\section*{Difference-phonon loss in a centrosymmetric crystal}

\textbf{Student.} A field at 35~GHz oscillates far below the optical phonons of NaCl. At zero wavevector the optical quantum is too large and the acoustic quantum is zero. How can a perfect crystal absorb anything?

\textbf{Lecturer.} With three quanta. One photon is absorbed, a phonon of branch 1 disappears, and a phonon of a higher branch 2 appears at the same wavevector $\mathbf q$. Energy conservation reads
\begin{equation}
\omega=\omega_2(\mathbf q)-\omega_1(\mathbf q)\equiv\Delta(\mathbf q).
\end{equation}
My premises are these. The macroscopic field $E(t)$ is uniform and points along a fixed axis. Its frequency is far below the transverse-optical one, so the uniform ionic displacement follows the field. The dynamical matrix of the phonons is then $K(\mathbf q)+E\,K'(\mathbf q)$ to first order in $E$, where $K'$ includes the effect of that displacement. With mass-weighted amplitudes $Q_{\mathbf q}$ the coupling is
\begin{equation}
H'=\frac E2\sum_{\mathbf q}Q_{\mathbf q}^\dagger K'(\mathbf q)\,Q_{\mathbf q},\qquad
Q_{\mathbf qj}=\sqrt{\frac{\hbar}{2\omega_{\mathbf qj}}}\,\bigl(a_{\mathbf qj}+a^\dagger_{-\mathbf qj}\bigr).
\end{equation}
I keep the terms that destroy one phonon and create another:
\begin{equation}
H'=E\sum_{\mathbf q}\sum_{jj'}A_{jj'}\,a^\dagger_{\mathbf qj}a_{\mathbf qj'},\qquad
A_{jj'}=\frac{\hbar K'_{jj'}}{2\sqrt{\omega_j\omega_{j'}}}.
\label{eq:H}
\end{equation}

\textbf{Student.} You lost the factor $1/2$ in front of the sum.

\textbf{Lecturer.} Each product occurs twice, once from $\mathbf q$ and once from $-\mathbf q$. Real force constants and Hermiticity give $K'_{j'j}(-\mathbf q)=K'_{jj'}(\mathbf q)$, so the two are equal and add. You can check the factor on a diagonal element: the frequency $\sqrt{\omega_j^2+EK'_{jj}}$ shifts by $EK'_{jj}/2\omega_j$, and $\hbar$ times this is $EA_{jj}$.

\subsection*{The golden rule}

\textbf{Student.} Phonons also go back from branch 2 to branch 1. Does that not cancel the absorption?

\textbf{Lecturer.} Let us subtract it. For $E(t)=E_0\cos\omega t$, each resonant term has amplitude $E_0/2$. Upward transitions carry the factor $n_1(n_2+1)$ and downward ones $n_2(n_1+1)$. The difference is $n_1-n_2$. The net absorbed power per volume $V$ equals $\tfrac12\omega\varepsilon_0\varepsilon''E_0^2$:
\begin{equation}
\tfrac12\omega\varepsilon_0\varepsilon''E_0^2=\frac{\hbar\omega}{V}\sum_{\mathbf q}\frac{2\pi}{\hbar}\,\frac{E_0^2}{4}\,|A_{12}|^2(n_1-n_2)\,\delta(\hbar\Delta-\hbar\omega),
\end{equation}
and therefore
\begin{equation}
\varepsilon''=\frac{\pi}{\varepsilon_0\hbar V}\sum_{\mathbf q}|A_{12}|^2(n_1-n_2)\,\delta(\Delta-\omega).
\label{eq:gr}
\end{equation}
A sum over pairs of branches is understood. The Bose function obeys $n/(n+1)=e^{-\hbar\omega_j/kT}$, so
\begin{equation}
n_1-n_2=n_1(n_2+1)\bigl(1-e^{-\hbar\omega/kT}\bigr)\simeq\frac{\hbar\omega}{kT}\,n(n+1)
\qquad(\hbar\omega\ll kT,\ \omega\ll\omega_1).
\end{equation}
Let $\Omega$ be the common frequency near a crossing. For $kT\gg\hbar\Omega$ we have $n\simeq kT/\hbar\Omega$, hence $n_1-n_2\simeq kT\omega/\hbar\Omega^2$.

I measure the coupling by a field $F=\hbar\Omega/|A_{12}|$. If $F$ is the same for all contributing pairs, then
\begin{equation}
\varepsilon''=\frac{\pi kT\,\omega}{\varepsilon_0F^2}\,D(\omega),\qquad
D(\omega)=\frac1V\sum_{\mathbf q}\delta(\Delta-\omega).
\label{eq:D}
\end{equation}

\subsection*{Where the branches meet}

\textbf{Student.} So the loss is proportional to $\omega T$, and we are done?

\textbf{Lecturer.} Not yet, because $D$ depends on $\omega$. At small $\omega$ it counts states near the places where the branches meet. Let $k_i$ be distances in $\mathbf q$-space from such a place, and let $\Delta^2=\sum_i v_i^2k_i^2$. The sum becomes $\int d^3q/(2\pi)^3$. Differentiating the volume with $\Delta<\omega$ gives
\begin{align}
\text{surface of area }S:&\quad D=\frac{S}{4\pi^3v_1},\\
\text{line of length }L:&\quad D=\frac{L\,\omega}{4\pi^2v_1v_2},\label{eq:line}\\
\text{point}:&\quad D=\frac{\omega^2}{2\pi^2v_1v_2v_3}.
\end{align}
With~\eqref{eq:D}, $\varepsilon''$ goes as $\omega T$, $\omega^2T$ and $\omega^3T$ respectively.

\textbf{Student.} Three answers. Which one is rock salt?

\textbf{Lecturer.} Use inversion. Every ion of the rock-salt structure sits at an inversion centre. Take the phases of $K$ from the actual ion positions. Inversion then turns $(\mathbf q,E)$ into $(-\mathbf q,-E)$, and real force constants make the matrix at $-\mathbf q$ the complex conjugate of that at $\mathbf q$. Thus
\begin{equation}
K=K^*,\qquad K'=-K'^*.
\end{equation}
Both are Hermitian, so $K$ is real symmetric and $K'$ is imaginary antisymmetric. Near a crossing of two branches, with Pauli matrices $\sigma$,
\begin{equation}
K\simeq\Omega^2+\Omega\,(x\,\sigma_z+y\,\sigma_x),\qquad
\omega_{2,1}\simeq\Omega\pm\tfrac12\sqrt{x^2+y^2}.
\label{eq:block}
\end{equation}
The branches meet where $x(\mathbf q)=0$ and $y(\mathbf q)=0$. If the gradients of $x$ and $y$ are linearly independent, these two conditions on three components of $\mathbf q$ define a line. I choose coordinates in which $x=v_1k_1$ and $y=v_2k_2$.

\textbf{Student.} But the phonon eigenvectors rotate as I walk around that line. Surely $|A_{12}|$ changes, and your constant $F$ is wrong.

\textbf{Lecturer.} The eigenvectors of~\eqref{eq:block} are real, so they rotate by a real matrix $U$ of determinant 1. The coupling block is antisymmetric, hence proportional to $\sigma_y$, and $U^{T}\sigma_yU=\sigma_y$. To lowest order in the distance from the line, $|A_{12}|$ is the same all around it. The diagonal elements $A_{11}$ and $A_{22}$ vanish, because the block is antisymmetric.

\textbf{Student.} Then take the cube axes. The two transverse branches coincide there by symmetry.

\textbf{Lecturer.} Their coupling vanishes on the axis. Let $\mathbf q$ lie along $z$, with the two modes polarised along $x$ and $y$. A half-turn about $z$ reverses both polarisations, which leaves $\sigma_y$ unchanged, but it reverses $E_x$ and $E_y$. These components therefore cannot multiply $\sigma_y$. The mirror $x\to-x$ reverses one polarisation, so it reverses $\sigma_y$ but leaves $E_z$ alone. This excludes $E_z$ too.

\textbf{Student.} So which line is left?

\textbf{Lecturer.} One in a mirror plane, say $q_x=0$. There each mode is even or odd under $x\to-x$. An even and an odd branch do not mix through $K$, so they can cross along a curve in the plane. A field along $x$ is odd and may connect them. I take a model crystal with such curves.

\subsection*{Damping}

\textbf{Student.} I still object to the delta function. Phonons collide, and at millimetre waves $\omega$ may be smaller than the collision rate.

\textbf{Lecturer.} Then we need the occupation matrix of the pair, $N_{ba}=\langle a_a^\dagger a_b\rangle$. Let $h$ be the matrix with diagonal $\hbar\omega_1,\hbar\omega_2$ plus $EA$. My premise is one relaxation rate $\Gamma$:
\begin{equation}
i\hbar\,\dot N=[h,N]-i\hbar\Gamma\,\bigl(N-n(h)\bigr),\qquad n(h)=kT\,h^{-1}.
\label{eq:kin}
\end{equation}

\textbf{Student.} Why relax towards $n(h)$ and not towards the occupations without the field?

\textbf{Lecturer.} In a static field the equilibrium is $n(h)$, and collisions must leave it alone. Write $r=kT/\hbar^2\omega_1\omega_2$. The classical occupations give $n_1-n_2=r\hbar\Delta$, and expanding $h^{-1}$ gives $n(h)_{21}=-rEA_{21}$. For $E\propto e^{-i\omega t}$ the first-order equation is
\begin{equation}
\hbar\omega N_{21}=\hbar\Delta N_{21}+r\hbar\Delta\,EA_{21}-i\hbar\Gamma\,(N_{21}+rEA_{21}),
\end{equation}
with the solution
\begin{equation}
N_{21}=-rEA_{21}\Bigl[1+\frac{\omega}{\Delta-\omega-i\Gamma}\Bigr].
\end{equation}
$N_{12}$ follows by exchanging the labels, which turns $\Delta$ into $-\Delta$. The dipole moment is $-\mathrm{Tr}(AN)$. Its imaginary part, divided by $\varepsilon_0VE$, is the loss. With $r|A_{12}|^2=kT/F^2$,
\begin{equation}
\varepsilon''=\frac{kT\omega}{\varepsilon_0F^2V}\sum_{\mathbf q}\Bigl[\frac{\Gamma}{(\Delta-\omega)^2+\Gamma^2}+\frac{\Gamma}{(\Delta+\omega)^2+\Gamma^2}\Bigr].
\label{eq:damped}
\end{equation}
For $\Gamma\to0$ the first term becomes $\pi\delta(\Delta-\omega)$ and the second vanishes for $\Delta>0$, which restores~\eqref{eq:D}.

\textbf{Student.} Now put in the line. Does the integral converge?

\textbf{Lecturer.} Not without an upper limit. The density~\eqref{eq:line} grows as $\Delta$ and the bracket falls as $\Delta^{-2}$, so a logarithm appears. I keep a tube around the line with $\Delta<\Delta_m$. Let $J$ be the integral of $\Delta$ times the bracket from 0 to $\Delta_m$. The antiderivative is
\begin{multline}
\frac\Gamma2\ln\bigl\{[(\Delta-\omega)^2+\Gamma^2][(\Delta+\omega)^2+\Gamma^2]\bigr\}\\
+\omega\arctan\frac{\Delta-\omega}{\Gamma}-\omega\arctan\frac{\Delta+\omega}{\Gamma}.
\end{multline}
For $\Delta_m\gg\omega,\Gamma$ the limits give
\begin{equation}
J=\Gamma\ln\frac{\Delta_m^2}{\omega^2+\Gamma^2}+2\omega\arctan\frac\omega\Gamma,
\label{eq:J}
\end{equation}
and the loss of the tube is
\begin{equation}
\boxed{\;\varepsilon''=\frac{kT\,\omega L}{4\pi^2\varepsilon_0F^2v_1v_2}\,J\;}
\label{eq:final}
\end{equation}

\textbf{Student.} And the temperature law?

\textbf{Lecturer.} There are two limits:
\begin{align}
\Gamma\to0:&\quad J\to\pi\omega, &&\varepsilon''\propto\omega^2T,\\
\omega\ll\Gamma:&\quad J\to2\Gamma\ln\frac{\Delta_m}{\Gamma}, &&\varepsilon''\propto\omega\,T\,\Gamma\ln\frac{\Delta_m}{\Gamma}.
\end{align}
Let the damping come from three-phonon collisions with fixed frequencies and couplings. Their rates are linear in the occupations, so $\Gamma\propto T$ to leading order at high temperature. The second limit is then $\omega T^2$ times a logarithm.

\textbf{Student.} A logarithm is not a pure square.

\textbf{Lecturer.} Correct. Differentiating $\ln\varepsilon''$ with respect to $\ln T$ gives the local exponent
\begin{equation}
p=2-\frac{1}{\ln(\Delta_m/\Gamma)},
\label{eq:p}
\end{equation}
which tends to 2 as $\Gamma/\Delta_m\to0$. Pairs with a gap $\Delta\gg\omega,\Gamma$ give $2\Gamma/\Delta^2$ in the bracket of~\eqref{eq:damped}, hence $\omega T^2$ without a logarithm.

\subsection*{A number for a rock-salt model}

\textbf{Student.} Then give me a number for NaCl at 400~K.

\textbf{Lecturer.} For a model with some data of NaCl. The compiled values are a lattice constant $a=5.64$~\AA{} (Wikipedia, 300~K), a static dielectric constant $\varepsilon_s=5.895$ (Andeen 1970, 300~K), and transverse and longitudinal optical wavenumbers of 172.453 and 264.516~cm$^{-1}$ (arXiv:2311.05107). I hold them fixed at 400~K.

\textbf{Student.} Is that hot enough for classical occupations?

\textbf{Lecturer.} The longitudinal-optical quantum corresponds to 381~K. With $u=\hbar\Omega/kT$, the ratio of $n(n+1)$ to its classical value $u^{-2}$ is $[(u/2)/\sinh(u/2)]^2$, which decreases with $u$. For model pairs at or below the longitudinal-optical frequency it is at least 0.928. The field has a wavenumber of 1.17~cm$^{-1}$, well below the transverse-optical one.

The remaining parameters are assumed: $F=10$~V/nm, $v_1=3$~km/s, $v_2=2$~km/s, $\Gamma=1$~ps$^{-1}$, $\Delta_m=10$~ps$^{-1}$, and a total line length $L=6\times2\pi/a$ for a field along $x$. Here $\omega=2\pi f=0.220$~ps$^{-1}$ is below $\Gamma$. Equation~\eqref{eq:J} gives $J=4.65$~ps$^{-1}$, and~\eqref{eq:final} gives

\begin{center}
\begin{tabular}{ll}
$\varepsilon''$ & 0.00180\\
$\tan\delta=\varepsilon''/\varepsilon_s$ & 3.06 × 10⁻⁴\\
absorption coefficient $\omega\varepsilon''/(c\sqrt{\varepsilon_s})$ & 0.544~m$^{-1}$\\
low-frequency exponent $p$ from~\eqref{eq:p} & 1.57
\end{tabular}
\end{center}

The absorption coefficient refers to intensity and uses $\varepsilon''\ll\varepsilon_s$. These losses belong to the model tube, since they rest on the assumed coupling, slopes, damping and line length.

How does damping change the frequency dependence of the loss? The figure shows $\varepsilon''$ of the tube from~\eqref{eq:final} against $f=\omega/2\pi$ for three values of $\Gamma$ and for the limit $\Gamma\to0$, with $T=400$~K and $F$, $v_1$, $v_2$, $L$ and $\Delta_m$ held at the values above. At low frequency damping raises the loss and makes it nearly proportional to $\omega$, while the curves for the two smaller $\Gamma$ approach the undamped $\omega^2$ line once $\omega$ is well above $\Gamma$.

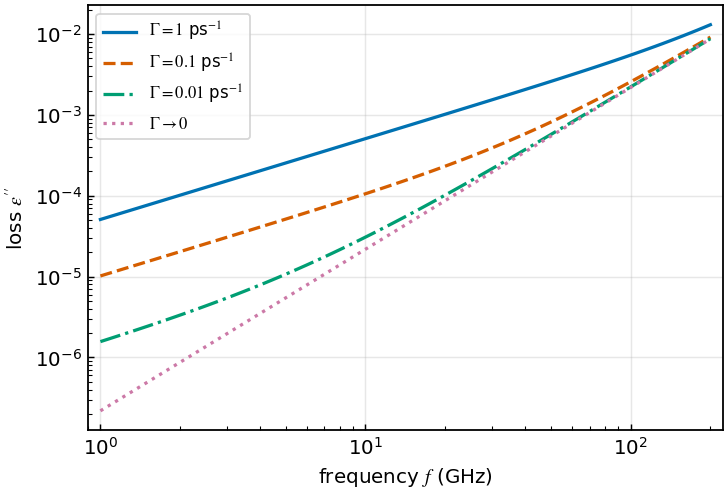

